VAPOUR PRESSURE UNDER A CIRCULAR DIE DURING REMOVAL OF ORGANIC SHELLS

Problem

A circular die of radius a lies on a porous layer of nanosilver paste of uniform thickness h. The organic shells of the particles turn into vapour throughout the layer. The die closes the layer from above and the substrate closes it from below, so the vapour leaves at the rim, where the pressure is held at p₀.

(a) Find the pressure p(r) and the pressure p_c at the centre.
(b) Show that p_c does not depend on h when the release per volume is fixed.
(c) Find how p_c responds to the edge pressure and to the drying time.
(d) Find the mean pressure in the layer.
(e) Show that gas slip in the pores lowers p_c.
(f) Evaluate the results for a slow drying step under reduced edge pressure.

Premises and conventions

1. The release rate g is the amount of gas set free per bulk volume and time, in mol/(m³ s). Bulk volume includes both solid and pores. The rate is positive and uniform, and it is constant in time.

2. The flow is steady: the amount of gas in any fixed part of the layer does not change.

3. The temperature T is uniform. The gas is ideal, so its total molar concentration in the pores is c = p/(RT), with p the absolute pressure. The released species stay gaseous.

4. The flow obeys Darcy's law, v = −(κ/μ)∇p. Here v is the volume flow per bulk cross-section, κ is the permeability and μ is the viscosity. Both κ and μ are constant, κ is the same in all directions, and gravity is left out. Part (e) alone changes this law.

5. No gas crosses the die or the substrate. At the rim, r = a, the pressure is p₀ over the whole thickness.

The coordinate r is the distance from the axis of the die, and z runs across the layer.

Solution to (a): the pressure profile

Step 1. Molar balance.
Look first for a pressure that depends on r alone. Take the cylinder of radius r and height h about the axis. Its volume is πr²h, so the gas released in it per time is gπr²h. Its top and bottom are closed. In steady flow all of this gas crosses the side surface, whose area is 2πrh. With J the outward molar flux per bulk area,

2πrh J = gπr²h,

and therefore

J = gr/2.

The flux is zero on the axis, as symmetry requires.

Step 2. Flux in terms of pressure.
The molar flux is the concentration times the volume flow per area:

J = c v = [p/(RT)] · [−(κ/μ) dp/dr].

Since p dp/dr = ½ d(p²)/dr, this becomes

J = −[κ/(2μRT)] d(p²)/dr.

Step 3. Equation for p².
Equating the two expressions for J gives

d(p²)/dr = −gμRT r/κ.

The right side is known, so the equation can be integrated directly. The gas law has made the problem linear in p².

Step 4. Integration from r to the rim.
Integrating from r to a and using p(a) = p₀,

p₀² − p(r)² = −(gμRT/κ) · (a² − r²)/2.

Hence

p(r)² = p₀² + gμRT(a² − r²)/(2κ).

The pressure is the positive root. At r = 0 this gives the required result:

p_c² − p₀² = gμRT a²/(2κ).

For brevity, write

B = gμRT a²/(2κ), so that p_c = √(p₀² + B).

Unit check: gRT has the unit Pa/s, μ has the unit Pa s, and a²/κ has no unit. The product B therefore has the unit Pa², as the left side demands.

Solution to (b): the role of the thickness

The height h cancelled in Step 1, but that step assumed a pressure independent of z. The full three-dimensional problem justifies this assumption.

Step 5. Three-dimensional equation.
The steady molar balance at a point is ∇·(cv) = g. With the gas law and Darcy's law,

−[κ/(μRT)] ∇·(p∇p) = g.

Because p∇p = ½∇(p²), the function w = p² obeys

∇²w = −2gμRT/κ.

The boundary conditions are w = p₀² at the rim and ∂w/∂z = 0 at the die and the substrate. The second condition follows from zero normal flow, since ∂w/∂z = 2p ∂p/∂z.

Step 6. The radial profile solves this problem.
With r² = x² + y², the profile of Step 4 reads

w = p₀² + gμRT(a² − x² − y²)/(2κ).

Its second derivatives with respect to x and y are each −gμRT/κ, and its second derivative with respect to z is zero. Their sum is −2gμRT/κ, as required. The profile equals p₀² at the rim and has no slope in z, so it meets all boundary conditions.

Step 7. There is no other solution.
Let d be the difference between two solutions w. Then ∇²d = 0 in the layer, d = 0 at the rim and ∂d/∂z = 0 on the two faces. Green's first identity gives

∫|∇d|² dV = ∮ d (∂d/∂n) dS,

where n is the outward normal. The surface integral vanishes at the rim because d = 0 there, and on the faces because ∂d/∂n = 0 there. Thus ∇d = 0 throughout the layer. So d is constant, and its rim value makes it zero.

The radial profile is therefore the solution for every h. A thicker layer releases more gas in proportion to h, and its outflow area grows in the same proportion.

This independence refers to a fixed release per volume. If instead the release per footprint area, G = gh, is fixed, substitution of g = G/h gives

p_c² − p₀² = GμRT a²/(2κh),

and the difference of squares then falls as 1/h.

Solution to (c): edge pressure and drying time

Step 8. Edge pressure.
Differentiating p_c = √(p₀² + B) at fixed B gives

dp_c/dp₀ = p₀/p_c.

This lies between 0 and 1 for p₀ > 0. Lowering the edge pressure therefore lowers the central pressure, but by a smaller amount. The difference p_c − p₀ grows as p₀ is reduced. Within the Darcy model, p_c tends to √B as p₀ tends to zero, so pumping at the rim cannot bring the centre below √B.

Step 9. Drying time.
Let the shells yield N moles of gas per bulk volume, released at a constant rate during the time t_d. Then g = N/t_d and

p_c² − p₀² = NμRT a²/(2κt_d).

Slower drying reduces the difference of squares in inverse proportion to t_d. If the central pressure may not exceed a limit p_m > p₀, solving for the time gives

t_d ≥ NμRT a²/[2κ(p_m² − p₀²)].

Solution to (d): mean pressure and stored gas

Step 10. Average over the die area.
The mean pressure is

p̄ = [1/(πa²)] ∫₀ᵃ p(r) 2πr dr.

From the profile, w = p² satisfies dw = −(2B/a²) r dr, so 2r dr/a² = −dw/B. The limits r = 0 and r = a become w = p_c² and w = p₀². Reversing the limits removes the minus sign:

p̄ = (1/B) ∫ √w dw, taken from p₀² to p_c².

The integral is (2/3)(p_c³ − p₀³). Since B = p_c² − p₀²,

p̄ = 2(p_c³ − p₀³)/[3(p_c² − p₀²)].

Step 11. Stored gas.
If the pores fill a fraction φ of the bulk volume, the layer holds φp̄/(RT) moles of gas per bulk volume on average. Divided by the total release N, this is the stored fraction

f = φp̄/(RTN).

It compares the gas present in the pores at one time with all the gas that must leave.

Solution to (e): the effect of slip

Step 12. Modified flow law.
Let slip at the pore walls raise the apparent permeability to κ(1 + b/p), with a constant b > 0 that has the unit of pressure. The molar balance J = gr/2 is unchanged, while the flux becomes

J = −[κ/(μRT)] (p + b) dp/dr.

Since (p + b) dp/dr = ½ d[(p + b)²]/dr, the integration of Step 4 now gives, for the central pressure p_s,

(p_s + b)² = (p₀ + b)² + B.

The positive root is

p_s = −b + √[(p₀ + b)² + B].

Step 13. Comparison with Darcy flow.
Because B > 0, p_s > p₀. Expanding the squares in the equation for p_s gives

p_s² − p₀² = B − 2b(p_s − p₀) < B = p_c² − p₀².

Hence p_s < p_c. For this slip law, with the same κ, the Darcy result is an upper bound on the central pressure.

Solution to (f): slow drying under reduced edge pressure

The model system is a nanosilver layer under a die of radius a = 5 mm. It is dried at T = 420 K for t_d = 1800 s, with an edge pressure p₀ = 10 kPa.

The following parameters are assumed:

Gas yield of the shells: N = 2000 mol/m³
Gas viscosity: μ = 10⁻⁵ Pa s
Permeability: κ = 5 × 10⁻¹⁵ m²
Pore fraction: φ = 0.4
Slip parameter: b = 25 kPa

Release rate:
g = N/t_d = 1.11 mol/(m³ s).

Difference of squares:
B = gμRT a²/(2κ) = 97.0 kPa².

Central pressure in Darcy flow:
p_c = √(p₀² + B) = 14.0 kPa.

This is 4.04 kPa above the edge pressure. With the same release rate and a vanishing edge pressure, the Darcy model would still give √B = 9.85 kPa at the centre.

Mean pressure and stored fraction:
p̄ = 12.1 kPa and f = 0.069 percent.

The gas held in the pores is thus less than one percent of the gas released during drying.

Central pressure with slip:
p_s = 11.4 kPa.

The excess over the edge pressure is then 1.36 kPa, below the Darcy value as Step 13 requires.

As the edge pressure is lowered, the central pressure in Darcy flow levels off at √B, whereas with slip it falls below √B and stays closer to the edge pressure. The figure shows p_c and p_s against p₀, with p₀ itself for comparison, at a = 5 mm, T = 420 K, t_d = 1800 s and the assumed values of N, μ, κ and b listed above.

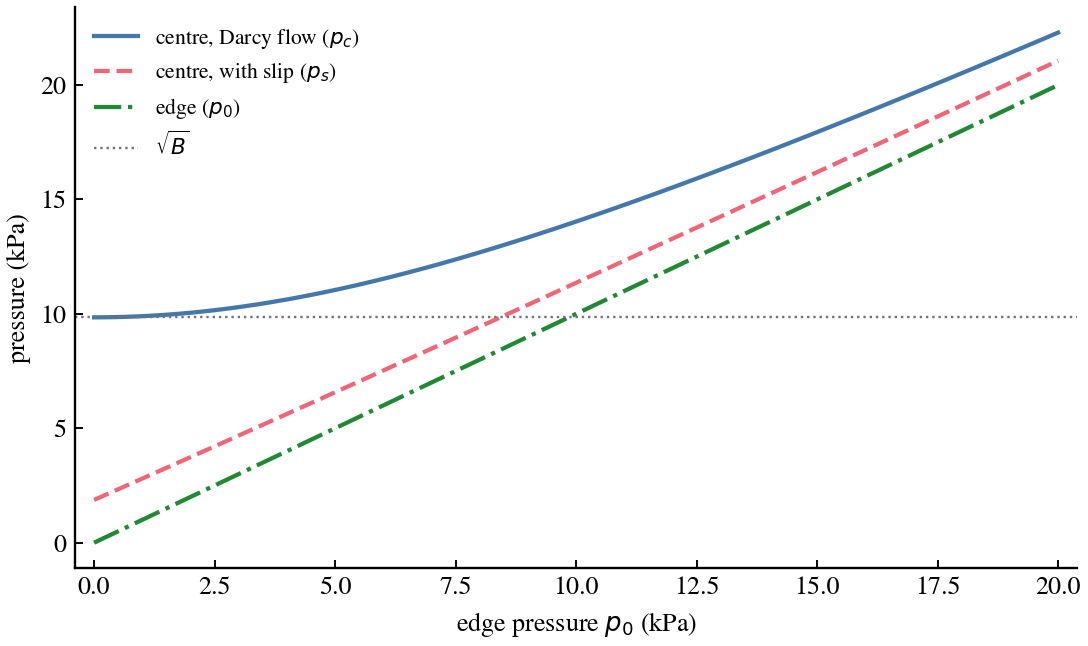

Drying time for a prescribed limit:
If the central pressure may not exceed p_m = 12 kPa, the Darcy model requires

t_d ≥ 3970 s.

The chosen drying time is shorter than this, so in the Darcy model the central pressure exceeds the limit at the given edge pressure. These values belong to the model system with its assumed parameters.